Bures metric and its qubit geometry

1. Conventions and statement

States are density matrices on a Hilbert space of finite dimension N: Hermitian, positive semidefinite and of unit trace. The root of a positive semidefinite matrix is its positive semidefinite root, a dagger denotes the Hermitian conjugate, and 1 also stands for the unit matrix. The fidelity F and the Bures distance D of two states ρ and ρ′ are defined by

√F = Tr √(√ρ ρ′ √ρ),   D² = 2(1 − √F).   (1)

With this convention two pure states have F = |⟨ψ|ψ′⟩|².

Let ρ(t) be a smooth curve of states with a real parameter t, and let dρ = (dρ/dt) dt. The line element ds² is the term of order dt² in the squared distance D² between ρ(t) and ρ(t + dt). Unless stated otherwise, ρ has full rank: its orthonormal eigenvectors |i⟩ belong to eigenvalues p_i > 0. Matrix elements such as A_ij = ⟨i|A|j⟩ refer to this basis.

General form. The line element is

ds² = (1/2) Σ_ij |⟨i|dρ|j⟩|²/(p_i + p_j),   (2)

where i and j run independently from 1 to N.

Fisher form. Define the symmetric logarithmic derivative L as the Hermitian solution of dρ/dt = (Lρ + ρL)/2, and the quantum Fisher information as I_Q = Tr(ρL²). Then

ds² = (1/4) I_Q dt².   (3)

Qubit form. For N = 2 write ρ = (1 + b·σ)/2, with the Pauli matrices σ₁, σ₂, σ₃ and the Bloch vector b = r n. Here 0 ≤ r < 1 and n = (sin θ cos φ, sin θ sin φ, cos θ). With dΩ² = |dn|² = dθ² + sin²θ dφ²,

ds² = (1/4)[dr²/(1 − r²) + r² dΩ²].   (4)

Geometry. The map

X = (1/2)(b₁, b₂, b₃, √(1 − r²))   (5)

carries the open Bloch ball with the metric (4) isometrically onto the hemisphere X₄ > 0 of the 3-sphere of radius 1/2 in four-dimensional Euclidean space. The shortest path between two qubit states has the length arccos √F.

A lemma. For ρ of full rank and a given Hermitian matrix J, the equation ρB + Bρ = J has one and only one solution,

B_ij = J_ij/(p_i + p_j),   (6)

and this solution is Hermitian. Indeed, the ij element of the left side is (p_i + p_j)B_ij, and the factor p_i + p_j is positive and symmetric in i and j. In particular L exists and is unique.

2. First derivation: perturbation of the matrix square root

Step 1. The expansion. Put ρ′ = ρ + εA, where A is Hermitian and traceless and ε is a small real number. The matrix under the root in (1) becomes

√ρ ρ′ √ρ = ρ² + ε √ρ A √ρ.

The eigenvalues of ρ² are positive, and the square root is analytic in a neighbourhood of the positive real axis. The root S of this matrix therefore has a convergent power series near ε = 0,

S = ρ + εS₁ + ε²S₂ + O(ε³),

with Hermitian coefficients, and √F = Tr S. Square the series, keeping the order of the factors, and compare equal powers of ε:

ρS₁ + S₁ρ = √ρ A √ρ,   (7)

ρS₂ + S₂ρ = −S₁².   (8)

Both equations have the form solved by the lemma.

Step 2. First order. The right side of (7) has the elements √(p_i p_j) A_ij, so

(S₁)_ij = √(p_i p_j) A_ij/(p_i + p_j).

The diagonal elements are A_ii/2. Hence Tr S₁ = (1/2) Tr A = 0, and √F has no term linear in ε.

Step 3. Second order. Since S₁ is Hermitian, the diagonal elements of its square are Σ_j |(S₁)_ij|². Equation (8) gives

(S₂)_ii = −[1/(2p_i)] Σ_j |(S₁)_ij|² = −(1/2) Σ_j p_j |A_ij|²/(p_i + p_j)².

Now sum over i. The factor |A_ij|²/(p_i + p_j)² is symmetric in i and j, so p_j may be replaced under the double sum by (p_i + p_j)/2. One power of the denominator cancels:

Tr S₂ = −(1/4) Σ_ij |A_ij|²/(p_i + p_j).

Because Tr ρ = 1, the squared distance is

D² = −2ε² Tr S₂ + O(ε³) = (ε²/2) Σ_ij |A_ij|²/(p_i + p_j) + O(ε³).   (9)

On a smooth curve the difference ρ(t + dt) − ρ(t) is traceless and equals dρ + O(dt²). Insert it for εA. The leading term of (9) is quadratic in this difference, so the O(dt²) part first contributes at order dt³. The term of order dt² is (2).

Step 4. The Fisher information. By the lemma, L_ij = 2(dρ/dt)_ij/(p_i + p_j). The same symmetrisation as in Step 3 gives

I_Q = Σ_ij p_i |L_ij|² = (1/2) Σ_ij (p_i + p_j)|L_ij|² = 2 Σ_ij |(dρ/dt)_ij|²/(p_i + p_j).

Multiplied by dt², this is four times (2), which proves (3).

Step 5. The qubit. At the point considered, turn the axes so that the third axis lies along n. Then ρ is diagonal with the eigenvalues p₊ = (1 + r)/2 and p₋ = (1 − r)/2. The displacement db = n dr + r dn has the component dr along the third axis and a transverse part of squared length r² dΩ². The matrix dρ = (db·σ)/2 thus has the diagonal elements dr/2 and −dr/2, and two off-diagonal elements, each of squared modulus r² dΩ²/4.

The diagonal terms of (2) have the denominators 2p₊ = 1 + r and 2p₋ = 1 − r. They contribute

(1/2)(dr²/4)[1/(1 + r) + 1/(1 − r)] = dr²/[4(1 − r²)].

The two off-diagonal terms have the denominator p₊ + p₋ = 1. They contribute

(1/2) · 2 · r² dΩ²/4 = r² dΩ²/4.

The sum of the two contributions is (4).

Step 6. The hemisphere. Substitute r = sin χ with 0 ≤ χ < π/2. Then dr²/(1 − r²) = dχ², and

ds² = (1/4)(dχ² + sin²χ dΩ²).   (10)

In the same variable the map (5) reads X = (1/2)(n sin χ, cos χ). Since n·dn = 0, its Euclidean line element |dX|² equals (10). The points X have |X| = 1/2, and the range of χ covers the half X₄ > 0 of that sphere once.

3. Second derivation: the shortest displacement of a purification

Step 1. The distance as a minimum. Call an N × N matrix W an amplitude of ρ if WW† = ρ. Its entries are the coefficients of a vector Σ_ab W_ab |a⟩⊗|b⟩ in the product of the system with an auxiliary space of dimension N. The partial trace over the auxiliary space returns WW†, so this vector is a purification of ρ. Its squared norm is

‖W‖² = Tr(W†W) = Tr ρ = 1.

By the polar decomposition, the amplitudes of ρ are the matrices √ρ U with U unitary.

Take amplitudes W of ρ and W′ of ρ′, and put M = W†W′. As U runs through the unitary matrices, W′U runs through all amplitudes of ρ′, and

‖W′U − W‖² = 2 − 2 Re Tr(MU).

Write the singular value decomposition M = U₁ΛU₂†, where U₁ and U₂ are unitary and Λ is diagonal with entries κ_a ≥ 0. Then

Re Tr(MU) = Σ_a κ_a Re (U₂†UU₁)_aa ≤ Σ_a κ_a,

because no element of a unitary matrix exceeds 1 in modulus. The choice U = U₂U₁† attains the bound.

The κ_a² are the eigenvalues of MM† = W†ρ′W. With W = √ρ U₀ this matrix is U₀†(√ρ ρ′ √ρ)U₀, which has the same eigenvalues as the matrix under the root in (1). Therefore

√F = Σ_a κ_a,   D² = min over U of ‖W′U − W‖².   (11)

This is Uhlmann's theorem: the Bures distance is the smallest Euclidean distance between purifications of the two states.

Step 2. Passage to tangent vectors. Fix an amplitude W = √ρ(t) U₀, and consider smooth curves of amplitudes that start at W and lie over the curve of states. Along each of them the squared displacement is ‖dW‖² up to terms of order dt³. By (11), each of them gives ‖dW‖² ≥ ds².

One such curve gives equality. Take W′ = √ρ(t + dt) U₀. For small dt the matrix M is invertible, and the optimal unitary can be written

U = U₂U₁† = [√(M†M)]⁻¹ M†.

This depends smoothly on dt. At dt = 0 it equals 1, since M = W†W is then positive definite. The nearest amplitudes W′U thus form a smooth curve through W, and on that curve ‖dW‖² = ds².

Differentiating WW† = ρ shows that the tangent of every curve of amplitudes obeys

dW W† + W dW† = dρ.   (12)

Conversely, every solution of (12) is such a tangent. Two solutions differ by a matrix Y with

YW† + WY† = 0.   (13)

As W is invertible, one may write Y = WC, and (13) becomes W(C + C†)W† = 0. So C is anti-Hermitian. Multiplying a curve of amplitudes from the right by a curve of unitary matrices that starts as 1 + C adds WC to its tangent and leaves the states unchanged. It follows that

ds² = minimum of ‖dW‖² over all solutions dW of (12).   (14)

Step 3. Orthogonal projection. Let K be the Hermitian solution of

Kρ + ρK = dρ.   (15)

The matrix KW solves (12), because KWW† + WW†K = Kρ + ρK. The general solution is then dW = KW + Y, with Y subject to (13).

The two parts are orthogonal in the real scalar product that belongs to the norm:

Re Tr[(KW)†Y] = Re Tr[K (YW†)] = 0.

The last equality holds because K is Hermitian, YW† is anti-Hermitian by (13), and the trace of such a product is purely imaginary. Consequently

‖dW‖² = ‖KW‖² + ‖Y‖².

The part Y changes the purification without changing the state, and the minimum in (14) is reached at Y = 0:

ds² = ‖KW‖² = Tr(ρK²).   (16)

Comparison of (15) with the definition of L shows that K = (1/2)L dt. Equation (16) is therefore ds² = (1/4) Tr(ρL²) dt², which is (3).

To reach the general form, multiply (15) by K and take the trace. This gives 2 Tr(ρK²) = Tr(K dρ). By the lemma K_ij = (dρ)_ij/(p_i + p_j), so

ds² = (1/2) Tr(K dρ) = (1/2) Σ_ij (dρ)_ij (dρ)_ji/(p_i + p_j).

Since dρ is Hermitian, this is (2).

Step 4. The qubit at finite separation. For N = 2 the matrix M has two singular values, and (11) gives

F = (κ₁ + κ₂)² = Tr(MM†) + 2|det M|.

Here Tr(MM†) = Tr(ρρ′) and |det M| = √(det ρ det ρ′). In terms of Bloch vectors, Tr(ρρ′) = (1 + b·b′)/2 and det ρ = (1 − r²)/4. Hence

F = (1/2)[1 + b·b′ + √(1 − r²) √(1 − r′²)].

The last two terms in the bracket add up to 4X·X′, with X and X′ given by (5). Both vectors have length 1/2, so |X − X′|² = 1/2 − 2X·X′, and

F = 1/2 + 2X·X′ = 1 − |X − X′|².   (17)

Thus 1 − F is the squared chord between two points of the sphere. For neighbouring points

D² = 2[1 − √(1 − |X − X′|²)] = |X − X′|² + O(|X − X′|⁴),

so ds² = |dX|², and the map (5) is an isometry. Its first three components contribute (dr² + r² dΩ²)/4 to |dX|², and the fourth contributes r² dr²/[4(1 − r²)]. Since 1 + r²/(1 − r²) = 1/(1 − r²), their sum is (4).

Step 5. Shortest paths. Let γ be the angle between X and X′, so that X·X′ = (1/4) cos γ. Then (17) reads F = cos²(γ/2). The shortest path on the sphere is the shorter great-circle arc, of length s = γ/2. Its points are combinations of X and X′ with non-negative coefficients, so it stays in the hemisphere. Therefore

s = arccos √F,   D = 2 sin(s/2).

The maximally mixed state r = 0 is the pole of the hemisphere. The pure states r = 1 form its boundary X₄ = 0, a 2-sphere of radius 1/2 with the line element dΩ²/4. Each of them lies at the path length π/4 from the pole. The divergence of the coefficient of dr² in (4) at r = 1 thus belongs to the coordinate r: the form (10) is regular there.

4. What each route assumes

Shared premises. Both routes start from the definition (1), a finite dimension, a smooth curve of states and full rank at the point considered. Both use the lemma (6). Neither differentiates an eigenvector, so degenerate eigenvalues are allowed in both.

The first route. It works within the system's own Hilbert space and needs no optimisation. Full rank enters twice: it makes the root of ρ² + ε √ρ A √ρ analytic at ε = 0, and it makes (7) and (8) uniquely solvable. The unit trace enters through Tr A = 0, which removes the linear term (ε/2) Tr A from √F. The outcome is local, a quadratic form at one state. The qubit metric is obtained as a special case of (2), and the sphere is recognised afterwards by a change of coordinate.

The second route. It assumes an auxiliary space of dimension N on which every unitary transformation is admitted, and it uses the polar and singular value decompositions. The unit trace enters as ‖W‖ = 1. Full rank is used in Steps 2 and 3, for the smoothness of the nearest amplitude, for writing Y = WC and for solving (15). The smoothness of the matrix root is used, but none of its expansion coefficients. The finite relations (11) and (17) involve no inverse and hold at any rank. The Fisher form comes before the sum (2), and the qubit geometry follows from (17) without either of them.

The need for full rank. Consider the qubit curve

ρ(t) = diag(cos²t, sin²t),

whose rank drops at t = 0. For 0 < t < π/2, equation (2) gives

ds² = (1/4)(2 sin t cos t)²(1/cos²t + 1/sin²t) dt² = dt².

The definition (1), applied to ρ(0) and ρ(t) with small t, gives √F = cos t and D² = t² + O(t⁴). So ds² = dt² holds at t = 0 as well. But dρ/dt vanishes there, and the sum (2), with its term of zero denominator left out, would give zero. The premise of full rank therefore cannot be dropped from (2). On the hemisphere this curve is X = (1/2)(0, 0, cos 2t, |sin 2t|): it leaves the boundary at first order in t through X₄, while the Bloch vector changes at second order.

5. Example: thermal BCS quasiparticle modes

The model. Take one pair of electron modes, (k, ↑) and (−k, ↓), with annihilation operators c₁ and c₂. Their energy ξ, measured from the chemical potential, is held fixed. The mean-field Hamiltonian with gap Δ > 0 and phase φ is

H = ξ(c₁†c₁ + c₂†c₂ − 1) − Δ[exp(iφ) c₁†c₂† + exp(−iφ) c₂c₁],

where i is now the imaginary unit. The state is ρ = exp(−H/(k_B T))/Z, with Boltzmann's constant k_B and the partition function Z. The gap, the phase and the temperature T > 0 are treated as independent coordinates.

The four-dimensional space of the pair splits into two blocks. On the two singly occupied states, the odd block, H vanishes. On the empty state |0⟩ and the doubly occupied state c₁†c₂†|0⟩, taken in this order as the even block,

H = −E n·σ,   E = √(ξ² + Δ²),   cos θ = ξ/E,   sin θ = Δ/E,

and the azimuth of n is the phase φ. The spectrum −E, 0, 0, E is that of two quasiparticle modes of energy E each.

Put x = E/(k_B T). In the even block exp(−H/(k_B T)) = cosh x + (n·σ) sinh x, and in the odd block it is the unit matrix. Hence Z = 2(1 + cosh x), and ρ has full rank. The even block has the probability

w = cosh x/(1 + cosh x).

Normalised to unit trace, it is a qubit state ρ_e with r = tanh x. Its point on the hemisphere is X = (1/2)(n tanh x, sech x). Cooling at fixed gap and phase moves this point along a meridian, from the pole at T → ∞ to the boundary at T → 0. The odd block has the probability 1 − w and is maximally mixed.

The metric. The matrix dρ has no elements between the blocks, so the sum (2) splits. In the even block dρ is ρ_e dw + w dρ_e. The first term contributes dw²/(4w), the second contributes w times the qubit line element (4), and the cross term is proportional to Tr dρ_e = 0. The odd block contributes dw²/[4(1 − w)]. Together,

ds² = dw²/[4w(1 − w)] + (w/4)[dr²/(1 − r²) + r² dΩ²].

In terms of x the three pieces are

dw²/[w(1 − w)] = (cosh x − 1) dx²/[cosh x (1 + cosh x)],

w dr²/(1 − r²) = dx²/[cosh x (1 + cosh x)],

w r² = 1 − sech x.

The first two add up to dx²/(1 + cosh x), which leaves

ds² = (1/4)[dx²/(1 + cosh x) + (1 − sech x) dΩ²].   (18)

The first term comes from the change of the occupation probabilities, the second from the rotation of the eigenvectors.

At fixed ξ the definitions of x and θ give

dx = x(sin²θ dΔ/Δ − dT/T),   dθ = sin θ cos θ dΔ/Δ.

Introduce P = x²/[4(1 + cosh x)] and Q = (1 − sech x)/4. Then (18) becomes

ds² = G_ΔΔ (dΔ/Δ)² + 2G_ΔT (dΔ/Δ)(dT/T) + G_TT (dT/T)² + Q sin²θ dφ²,   (19)

G_ΔΔ = P sin⁴θ + Q sin²θ cos²θ,   G_ΔT = −P sin²θ,   G_TT = P.

By (3), 4G_TT is the quantum Fisher information for ln T at fixed gap, and 4G_ΔΔ is that for ln Δ at fixed temperature. The mean energy of the pair is −E tanh(x/2). Its temperature derivative at fixed gap, the heat capacity, equals 4k_B P, so G_TT is this heat capacity divided by 4k_B.

The determinant of the gap and temperature part is

G_ΔΔ G_TT − G_ΔT² = PQ sin²θ cos²θ.

It is positive for ξ ≠ 0. It vanishes at ξ = 0, where n does not depend on the gap and x = Δ/(k_B T), so that scaling Δ and T by a common factor leaves the state unchanged. For T → 0, P tends to 0 and Q to 1/4, and (18) reduces to the line element dΩ²/4 of the boundary of the hemisphere.

Numbers. To fix the gap scale, take a constant density of states and a pairing interaction cut off at the energy k_B Θ_D. For Θ_D use the Debye temperature of Al, 428 K (compiled value, Wikipedia), and for the dimensionless coupling the assumed value λ = 0.17. The results below rest on this assumption and are those of the model. The zero-temperature BCS gap equation sets λ times the integral of 1/√(ξ² + Δ₀²), from ξ = 0 to k_B Θ_D, equal to 1. The integral is arsinh(k_B Θ_D/Δ₀), so

Δ₀ = k_B Θ_D/sinh(1/λ) = 0.206 meV.

Choose a pair with ξ = 0.1 meV and evaluate the metric at Δ = Δ₀. Then E = 0.229 meV and sin²θ = 0.809, and the coefficients of (19) are:

T (K) | x | w | G_ΔΔ | G_ΔT | G_TT
0.3 | 8.85 | 0.9997 | 0.0423 | −0.00455 | 0.00563
0.6 | 4.42 | 0.9766 | 0.113 | −0.0927 | 0.115
0.9 | 2.95 | 0.9054 | 0.169 | −0.166 | 0.206

The rotation term Q sin²θ cos²θ supplies 91 % of G_ΔΔ at 0.3 K and 20 % at 0.9 K. At the lowest of these temperatures a change of the gap therefore moves the state mainly by turning its eigenvectors, and at the highest mainly by changing their occupation.

The temperature is varied in the figure at fixed ξ = 0.1 meV and Δ = Δ₀, to show G_ΔΔ, its rotation and occupation terms, and G_TT. As T → 0 the occupation term vanishes together with G_TT, and G_ΔΔ levels off at the pure rotation value (1/4) sin²θ cos²θ = 0.0387. The two terms are equal at T = 0.48 K; above this temperature the occupation term dominates, and G_ΔΔ passes through a maximum close to that of G_TT, the peak of the pair's heat capacity.

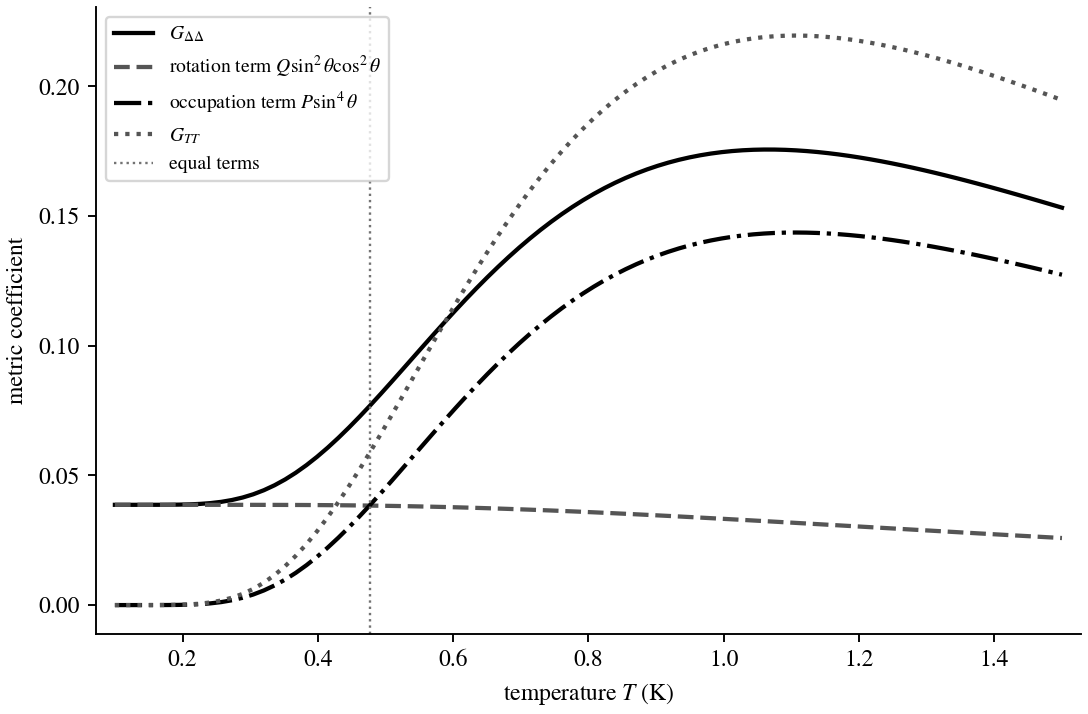

Finally, take two states placed symmetrically about Δ = Δ₀ and T = 0.6 K, with equal phase and with gaps and temperatures that differ by the fraction δ = 0.01 of these central values. If the state with the larger gap is the warmer one, (19) gives

ds² = (G_ΔΔ + 2G_ΔT + G_TT)δ² = 4.192 × 10⁻⁶,

and the definition (1), evaluated by diagonalising the 4 × 4 matrix under the root, gives D² = 4.192 × 10⁻⁶. If the state with the larger gap is the colder one,

ds² = (G_ΔΔ − 2G_ΔT + G_TT)δ² = 4.126 × 10⁻⁵,

and the definition gives D² = 4.126 × 10⁻⁵. In both cases the line element and the finite squared distance agree within one part in a thousand. The second separation is the larger because raising the gap and lowering the temperature both increase x, whereas in the first case the two changes of x partly cancel.